## Apparent bond contraction in EXAFS of an asymmetric shell

An absorbing atom has one shell of identical neighbours, with normalised distance distribution $\rho(r)$. In the plane-wave, single-scattering description, with photoelectron wavenumber $k$ and mean free path $\lambda$ taken as independent of $k$, the shell contributes

$$\chi(k)=A(k)\,\mathrm{Im}\left[e^{i\delta(k)}\int P(r)\,e^{2ikr}\,dr\right],\qquad P(r)=\frac{1}{Z}\,\rho(r)\,\frac{e^{-2r/\lambda}}{r^2}.$$

Here $Z$ normalises $P$, the effective distribution, and is absorbed in $A(k)$. The scattering phase $\delta(k)$ and the energy zero that defines $k$ are taken as known. Averages $\langle\cdot\rangle$ are over $P$, and

$$C_1=\langle r\rangle,\qquad C_2=\langle(r-C_1)^2\rangle,\qquad C_3=\langle(r-C_1)^3\rangle .$$

The structural phase $\Phi(k)$ is the argument of $\langle e^{2ikr}\rangle$, on the continuous branch with $\Phi(0)=0$.

### Problem 1: Phase and damping

Find $\Phi(k)$ and $|\langle e^{2ikr}\rangle|$ through third order in $k$ in the logarithm.

**Solution.** Write $r=C_1+u$, so that $\langle u\rangle=0$. Expanding the exponential gives

$$\langle e^{2iku}\rangle=1+\frac{(2ik)^2}{2}C_2+\frac{(2ik)^3}{6}C_3+O(k^4)=1-2k^2C_2-\frac{4i}{3}k^3C_3+O(k^4).$$

The square of the $k^2$ term is of order $k^4$, so the logarithm has the same terms through third order:

$$\ln\langle e^{2ikr}\rangle=2ikC_1-2k^2C_2-\frac{4i}{3}k^3C_3+O(k^4).$$

The imaginary part is the phase and the real part sets the modulus:

$$\Phi(k)=2kC_1-\frac43k^3C_3,\qquad |\langle e^{2ikr}\rangle|=e^{-2k^2C_2}.$$

To higher order, the cumulants $C_n$ are defined by $\ln\langle e^{2ikr}\rangle=\sum_n(2ik)^nC_n/n!$. Odd cumulants enter the phase and even cumulants enter the modulus.

### Problem 2: What a Gaussian shell reports

The same signal is read as if $P$ were a Gaussian with centre $R$ and variance $\sigma^2$. Find the distance reported at wavenumber $k$ if (a) the value of the phase is matched, and (b) its slope is matched.

**Solution.** For a Gaussian, $\langle e^{2ikr}\rangle=e^{2ikR-2k^2\sigma^2}$, so its phase is $2kR$ and its slope is $2R$.

(a) Matching the value, $2kR=\Phi(k)$, gives

$$R(k)=\frac{\Phi(k)}{2k}=C_1-\frac23k^2C_3 .$$

(b) Matching the slope gives

$$R_{\rm slope}(k)=\frac12\frac{d\Phi}{dk}=C_1-2k^2C_3 .$$

For $C_3>0$, a distribution skewed towards long distances, both readings fall below the mean $C_1$. The slope reading is displaced three times as far, so a quoted displacement needs its reading convention. Below, $R(k)$ denotes reading (a).

### Problem 3: A shell with a closed-form phase

Let $r=r_0+\theta y$, where $y>0$ has the gamma density $y^{p-1}e^{-y}/\Gamma(p)$. Find the phase without truncation and bound the error of the cubic formula. Evaluate both at $k=$ 10 Å$^{-1}$ for a model shell with assumed parameters $p=$ 25, $\theta=$ 0.02 Å and $r_0=$ 1.5 Å.

**Solution.** With $x=2k\theta$,

$$\langle e^{2ik(r-r_0)}\rangle=\frac{1}{\Gamma(p)}\int_0^\infty y^{p-1}e^{-(1-ix)y}\,dy=(1-ix)^{-p},$$

and therefore

$$\Phi(k)=2kr_0+p\arctan(2k\theta).$$

Expanding $-p\ln(1-ix)$ in powers of $ix$ gives the cumulants

$$C_1=r_0+p\theta,\qquad C_n=(n-1)!\,p\,\theta^n\quad(n\ge2).$$

In particular $C_3=2p\theta^3$ and $C_5=24p\theta^5$. For $x>0$,

$$1-x^2<\frac{1}{1+x^2}<1-x^2+x^4 .$$

Integration from 0 to $x$ yields $x-x^3/3<\arctan x<x-x^3/3+x^5/5$. Multiplying by $p/2k$ and adding $r_0$ turns this into

$$-\frac23k^2C_3<R(k)-C_1<-\frac23k^2C_3+\frac{2}{15}k^4C_5 .$$

The cubic formula thus overstates the contraction of this shell, by a fraction less than $3x^2/5$ of its own value.

For the stated parameters $C_2=$ 0.0100 Å$^2$ and $C_3=$ 4.00 × 10⁻⁴ Å$^3$. The closed-form displacement is -0.0244 Å, and the cubic formula gives -0.0267 Å.

### Problem 4: A fit over a range of wavenumbers

A Gaussian-shell phase $2kR$ is fitted to $\Phi(k)=2kC_1-\frac43k^3C_3$ by least squares with uniform weight on $k_a\le k\le k_b$. Find the fitted distance.

**Solution.** The quantity to minimise is $S(R)=\int_{k_a}^{k_b}(\Phi-2kR)^2dk$. Setting $dS/dR=0$ gives $\int k(\Phi-2kR)\,dk=0$, hence

$$R_{\rm fit}=\frac{\int k\,\Phi\,dk}{2\int k^2dk}=C_1-\frac23C_3\,\frac{\int k^4dk}{\int k^2dk}
=C_1-\frac25\,C_3\,\frac{k_b^5-k_a^5}{k_b^3-k_a^3}.$$

This equals the local reading $R(k_*)$ at

$$k_*^2=\frac35\,\frac{k_b^5-k_a^5}{k_b^3-k_a^3}.$$

Since $k_*^2$ is the average of $k^2$ with weight $k^2$, $k_*$ lies inside the fitted range. For a range from 5 to 10 Å$^{-1}$, $k_*=$ 8.15 Å$^{-1}$.

### Problem 5: Recovering the mean from two readings

Local readings $R_1=R(k_1)$ and $R_2=R(k_2)$ are available, with $k_2>k_1$. Find $C_1$ and $C_3$ from the cubic phase, and the leading error in $C_1$ caused by the fifth cumulant.

**Solution.** Subtracting $R_j=C_1-\frac23k_j^2C_3$ for the two wavenumbers gives

$$C_3=\frac{3(R_1-R_2)}{2(k_2^2-k_1^2)},\qquad C_1=\frac{k_2^2R_1-k_1^2R_2}{k_2^2-k_1^2}.$$

The fifth cumulant adds $(2ik)^5C_5/120=\frac{4i}{15}k^5C_5$ to the logarithm and so adds $\frac{2}{15}k^4C_5$ to $R(k)$. Inserted in the formula for $C_1$, this contributes

$$\frac{2C_5}{15}\,\frac{k_2^2k_1^4-k_1^2k_2^4}{k_2^2-k_1^2}=-\frac{2}{15}\,k_1^2k_2^2\,C_5 .$$

For the shell of Problem 3, with $k_1=$ 5 Å$^{-1}$ and $k_2=$ 10 Å$^{-1}$, this estimate is -0.00064 Å. Inverting the closed-form readings gives an error of -0.00056 Å.

### Problem 6: From the effective mean to the bond length

The mean bond length is $\bar r_\rho=\int r\,\rho(r)\,dr$, whereas $C_1$ belongs to $P$. Relate the two when the logarithm of the weight $e^{-2r/\lambda}/r^2$ is linear in $r$ across the shell.

**Solution.** Expanding the logarithm of the weight about a distance $\bar r$ within the shell gives

$$-\frac{2r}{\lambda}-2\ln r\simeq\text{const}-s\,(r-\bar r),\qquad s=\frac{2}{\bar r}+\frac{2}{\lambda}.$$

Hence $\rho\propto P\,e^{sr}$, and

$$\bar r_\rho=\frac{\int rP\,e^{sr}dr}{\int P\,e^{sr}dr}=\frac{d}{ds}\ln\langle e^{sr}\rangle .$$

Replacing $2ik$ by $s$ in the expansion of Problem 1 gives $\ln\langle e^{sr}\rangle=sC_1+\frac12s^2C_2+\frac16s^3C_3+\dots$, so through the third cumulant

$$\bar r_\rho=C_1+sC_2+\frac12s^2C_3 .$$

The term $sC_2$ is present for a symmetric shell too, and it does not depend on $k$.

Take the effective distribution of Problem 3, an assumed $\lambda=$ 6 Å and $\bar r=r_0+p\theta=$ 2 Å. The formula then gives $\bar r_\rho-C_1=$ 0.0137 Å. Numerical integration with the full weight gives 0.0135 Å.

### Problem 7: Indium zinc oxide before and after annealing

Consider the Zn K edge of a model indium zinc oxide film whose first shell around Zn consists of oxygen. The following illustrative readings are given. The last column is the shell amplitude after annealing divided by that before.

| $k$ (Å$^{-1}$) | $R$ before (Å) | $R$ after (Å) | amplitude ratio |
|---|---|---|---|
| 5 | 1.978 | 1.976 | 1.11 |
| 10 | 1.958 | 1.969 | 1.49 |

The scattering phase, the energy zero and $\lambda$ are the same for both states. The phase is truncated after $C_3$ and the logarithm of the amplitude after $C_2$. Does the mean Zn–O distance grow or shrink on annealing?

**Solution.** At the larger wavenumber the Gaussian reading changes by 0.0110 Å, an apparent expansion. At the smaller one it changes by -0.0020 Å, an apparent contraction. A single shift of a Gaussian shell would give the same change at both wavenumbers.

*Separating mean and asymmetry.* Problem 5 gives:

| | before | after |
|---|---|---|
| $C_1$ (Å) | 1.9847 | 1.9783 |
| $C_3$ (Å$^3$) | 4.00 × 10⁻⁴ | 1.40 × 10⁻⁴ |

With $\Delta$ denoting after minus before, $\Delta C_1=$ -0.0063 Å and $\Delta C_3=$ −2.60 × 10⁻⁴ Å$^3$. The effective mean shrinks, and so does the asymmetry. The change of the local reading is

$$\Delta R(k)=\Delta C_1-\frac23k^2\,\Delta C_3 .$$

Since $\Delta C_3<0$, the second term is positive and grows with $k$. It cancels the first at

$$k_0=\sqrt{\frac{3\,\Delta C_1}{2\,\Delta C_3}},$$

which is 6.04 Å$^{-1}$ here. Below $k_0$ the reading reports a contraction, and above it an expansion. A uniform phase fit between the two tabulated wavenumbers reports, by Problem 4, a change of 0.0052 Å, which has the opposite sign to $\Delta C_1$.

Separating mean and asymmetry amounts to drawing $R(k)=C_1-\frac23k^2C_3$ through the two tabulated readings of each state, with $C_1$ and $C_3$ held at the values found above. The curves start at the effective means for $k=0$, where the annealed film has the shorter distance. The curve before annealing falls more steeply and crosses the other at $k_0=$ 6.04 Å$^{-1}$, so the order of the readings is reversed at larger $k$.

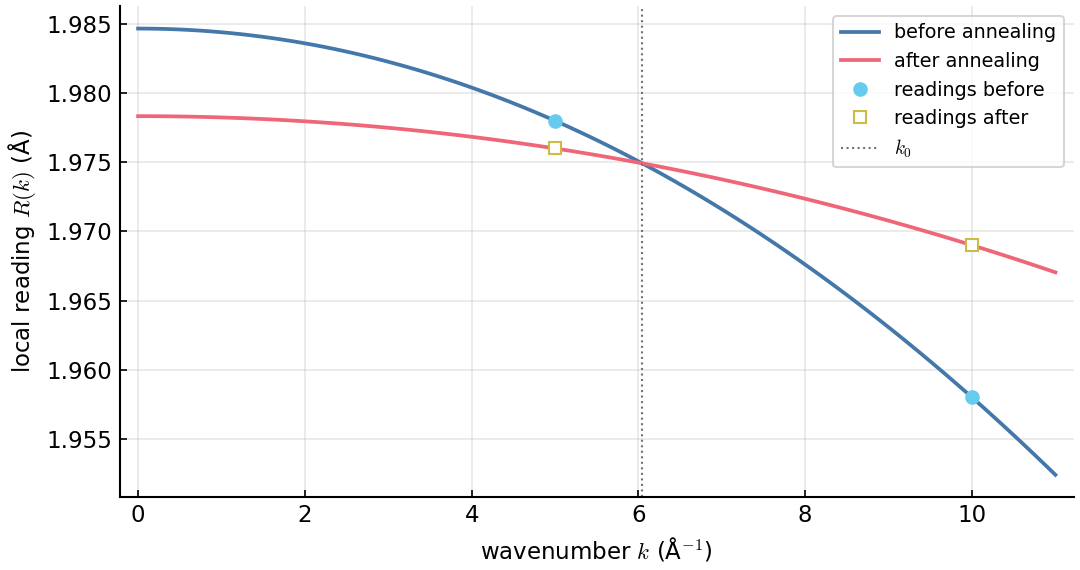

*Change in the variance.* A change of coordination number or of $Z$ multiplies the amplitude ratio by a factor independent of $k$. Write $a_1$ and $a_2$ for the ratios at $k_1$ and $k_2$. The damping of Problem 1 then gives

$$\frac{a_2}{a_1}=e^{-2(k_2^2-k_1^2)\Delta C_2},\qquad \Delta C_2=-\frac{\ln(a_2/a_1)}{2(k_2^2-k_1^2)},$$

so $\Delta C_2=$ −0.00196 Å$^2$.

*Change in the bond length.* With $s$ from Problem 6, evaluated at the same $\bar r$ and $\lambda$ for both states,

$$\Delta\bar r_\rho=\Delta C_1+s\,\Delta C_2+\frac12s^2\,\Delta C_3 ,$$

which gives -0.0092 Å. All three terms are negative, so the mean Zn–O distance of the model film shrinks on annealing. The expansion reported at the larger wavenumber comes from the loss of asymmetry: the apparent contraction $-\frac23k^2C_3$ is larger before annealing than after.